BLAZE AND ORDER SPLITTING OF A DIGITAL MICROMIRROR ARRAY

PROBLEM

A micromirror array has square pixels of pitch p = 13.7 µm. All mirrors are tilted by θ = 12° about the same pixel diagonal. A plane wave of wavelength λ = 1064 nm falls on the array from such a direction that the specular beam of each mirror leaves along the array normal.

Model and conventions

• The x and y axes run along the pixel edges, and z is the array normal, pointing away from the array. The tilt axis is the diagonal (1, −1, 0)/√2.
• Fields vary as exp[i(k·r − ωt)], with |k| = 2π/λ. The medium above the array has refractive index 1.
• In the array plane, the light reflected by each mirror fills its p × p cell with uniform amplitude U₀. Foreshortening, shadowing, gaps and absorption are left out.
• The array is unbounded. The field is scalar, and the exit angles are taken as small enough for their cosines to be set to 1. The power in an order is then proportional to its squared amplitude.
• The share of an order is its squared amplitude divided by |U₀|².

Tasks

(a) Find the direction of the incident wave and derive the blaze condition. Calculate the two blaze wavelengths that enclose λ. [5 marks]

(b) Derive the share of an order (m, n). Evaluate the shares and exit angles of the orders (4, 4), (4, 3), (3, 4) and (3, 3) at the given wavelength. [6 marks]

(c) Show that the brightest order is weakest halfway between two blazes, and find its share there. At which wavelength between the two blazes of part (a) does this happen? Show that a smaller, centred square active area cannot raise the share at this point. [6 marks]

(d) The wavelength is now held at 1064 nm and the tilt is changed. The illumination is re-aimed so that the specular beam stays on the array normal. Which tilt gives the worst case between orders 3 and 4, and which tilt gives the blaze in order 4? [3 marks]

SOLUTION

(a) Incident direction and blaze condition

Let the unit vector u be the propagation direction of the incident wave. A mirror turned by θ about the given diagonal has the unit normal

N = (−sin θ/√2, −sin θ/√2, cos θ).

Reflection turns u into u − 2(u·N)N. This must equal the array normal (0, 0, 1). Reversing the reflection gives

u = (sin 2θ/√2, sin 2θ/√2, −cos 2θ).

The source therefore stands at an angle 2θ = 24° from the array normal, in the plane perpendicular to the tilt axis.

Next, compare two mirrors that are neighbours along x. Their centres are p apart. For an exit direction s, the phase difference between their contributions is

(2π/λ) p (uₓ − sₓ).

The contributions of all mirrors add in phase if this difference is 2πm with integer m. The same holds along y with an integer n. Define the dimensionless order parameter

μ = p uₓ/λ = p sin 2θ/(√2 λ).

Because uₓ = u_y, the same μ applies to both axes. The order (m, n) leaves in the direction

sₓ = (μ − m) λ/p,  s_y = (μ − n) λ/p.

The blaze condition requires an order to coincide with the specular beam, for which sₓ = s_y = 0. This gives m = n = μ, or

n λ = (p/√2) sin 2θ.

The blazed order is thus the diagonal order (n, n).

Numbers: the length on the right-hand side is

Λ = (p/√2) sin 2θ = (13.7 µm/√2) × sin 24° = 3.940 µm.

At the given wavelength,

μ = Λ/λ = 3.940 µm / 1.064 µm = 3.703.

This lies between 3 and 4, so the enclosing blaze wavelengths are

n = 4: λ₄ = Λ/4 = 985.1 nm,
n = 3: λ₃ = Λ/3 = 1313 nm.

(b) Shares of the orders

Number the cells by integers j along x and l along y. The incident phase at the centre of cell (j, l) is 2πμ(j + l). The reflected wave travels along z, so its phase is constant within a cell. The field in the array plane is therefore a product,

U(x, y) = U₀ g(x) g(y),  g(x) = exp(2πiμj) for |x − jp| < p/2.

The function g(x) exp(−2πiμx/p) has the period p and can be written as a Fourier series. Hence

g(x) = Σₘ cₘ exp[2πi(μ − m)x/p].

Each term is a plane-wave component with sₓ = (μ − m)λ/p, in agreement with part (a). Its coefficient follows from the cell j = 0:

cₘ = (1/p) ∫ exp[−2πi(μ − m)x/p] dx, from −p/2 to p/2.

The odd, imaginary part integrates to zero. The even part gives

cₘ = sin[π(μ − m)] / [π(μ − m)],

with cₘ = 1 for μ = m. The share of the order (m, n) is

S(m, n) = cₘ² cₙ².

At a blaze μ is an integer. One coefficient per axis is then 1 and all others vanish, so the whole reflected field of the model goes into one order.

Since |g| = 1 everywhere, Parseval's theorem gives Σₘ cₘ² = 1. The shares of all pairs (m, n) in the series therefore add up to 1.

Numbers for λ = 1064 nm:

μ − 4 = −0.297, so c₄² = 0.742;
μ − 3 = 0.703, so c₃² = 0.132.

The exit angle α from the array normal follows from

sin α = (λ/p) √[(μ − m)² + (μ − n)²],

where λ/p = 1.064 µm / 13.7 µm = 0.0777.

Results:

Order (4, 4): share 55.0 %, α = 1.87°
Order (4, 3): share 9.80 %, α = 3.40°
Order (3, 4): share 9.80 %, α = 3.40°
Order (3, 3): share 1.75 %, α = 4.43°

Together these four orders hold 76.4 %. The other terms of the series hold the remaining 23.6 %.

(c) Worst case

Let d be the distance from μ to the nearest integer, so that 0 ≤ d ≤ 1/2. The brightest order has this nearest integer as its index on both axes. Its share is

S_max = [sin(πd)/(πd)]⁴.

To see how it varies, put q = πd. Then

d/dq (sin q/q) = cos q (q − tan q)/q².

For 0 < q < π/2, cos q is positive and tan q exceeds q, so the derivative is negative. The share of the brightest order falls steadily as d grows and is smallest at d = 1/2, halfway between two blazes on the scale of μ.

At this point two integers are equally near on each axis. For μ = 7/2 they are 3 and 4, with

c₃² = c₄² = [sin(π/2)/(π/2)]² = 4/π² = 0.405.

The four orders (3, 3), (3, 4), (4, 3) and (4, 4) therefore have equal shares,

S = (4/π²)² = 16/π⁴ = 16.4 % each.

Their sum is 65.7 %. The rest, 34.3 %, lies in the other terms of the series.

The wavelength follows from μ = Λ/λ = 7/2:

λ_w = 2Λ/7 = 2 × 3.940 µm / 7 = 1126 nm.

The four beams leave at the corners of a square around the array normal. Each has |μ − m| = |μ − n| = 1/2, so

sin α = λ_w/(√2 p),  α = 3.33°.

The wavelength λ is varied in the plot of the four shares, with the pitch held at 13.7 µm and the tilt at 12°. Between the blazes at 985.1 nm and 1313 nm, the share of (4, 4) falls while that of (3, 3) rises. All the curves meet at λ_w, where the mixed orders (4, 3) and (3, 4) are at their strongest.

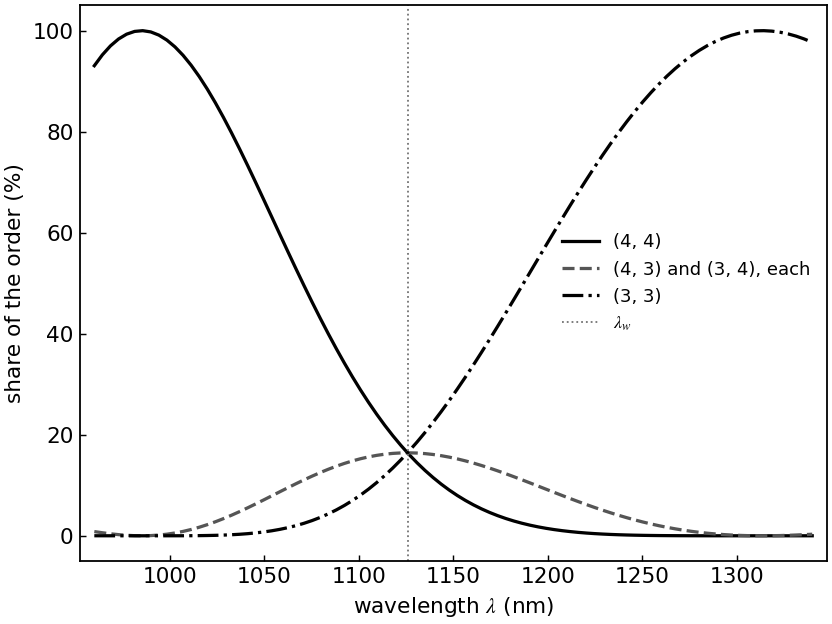

Smaller active area: let the reflected field have amplitude U₀ on a centred square of side a = fp, with 0 < f ≤ 1, and vanish on the rest of the cell. Shares still refer to |U₀|². The integral for the coefficient now runs from −fp/2 to fp/2:

cₘ = sin[πf(μ − m)] / [π(μ − m)].

For |μ − m| = 1/2 this becomes

cₘ = (2/π) sin(πf/2) ≤ 2/π.

Each of the four shares is thus (4/π²)² sin⁴(πf/2). It reaches its upper bound of 16.4 % at f = 1. A reflected amplitude below U₀ lowers it further.

(d) Change of tilt at fixed wavelength

With the illumination re-aimed to the new angle 2θ, the definition of μ gives

sin 2θ = √2 μ λ/p.

Worst case, μ = 7/2:

sin 2θ = √2 × (7/2) × 1.064 µm / 13.7 µm = 0.3844,
θ = 11.30°.

Blaze in order 4, μ = 4:

sin 2θ = √2 × 4 × 1.064 µm / 13.7 µm = 0.4393,
θ = 13.03°.

From the given tilt of 12°, the worst case is reached by reducing the tilt by 0.70°. The blaze is reached by increasing it by 1.0°.

FINAL RESULTS

Blaze condition: n λ = (p/√2) sin 2θ, for the order (n, n).
Enclosing blazes at 12° tilt: 985.1 nm and 1313 nm.
Brightest order at 1064 nm: (4, 4), with a share of 55.0 %.
Worst case between these blazes: 1126 nm, with four equal orders of at most 16.4 % each.
Tilt at 1064 nm: 11.30° for the worst case and 13.03° for the blaze in order 4.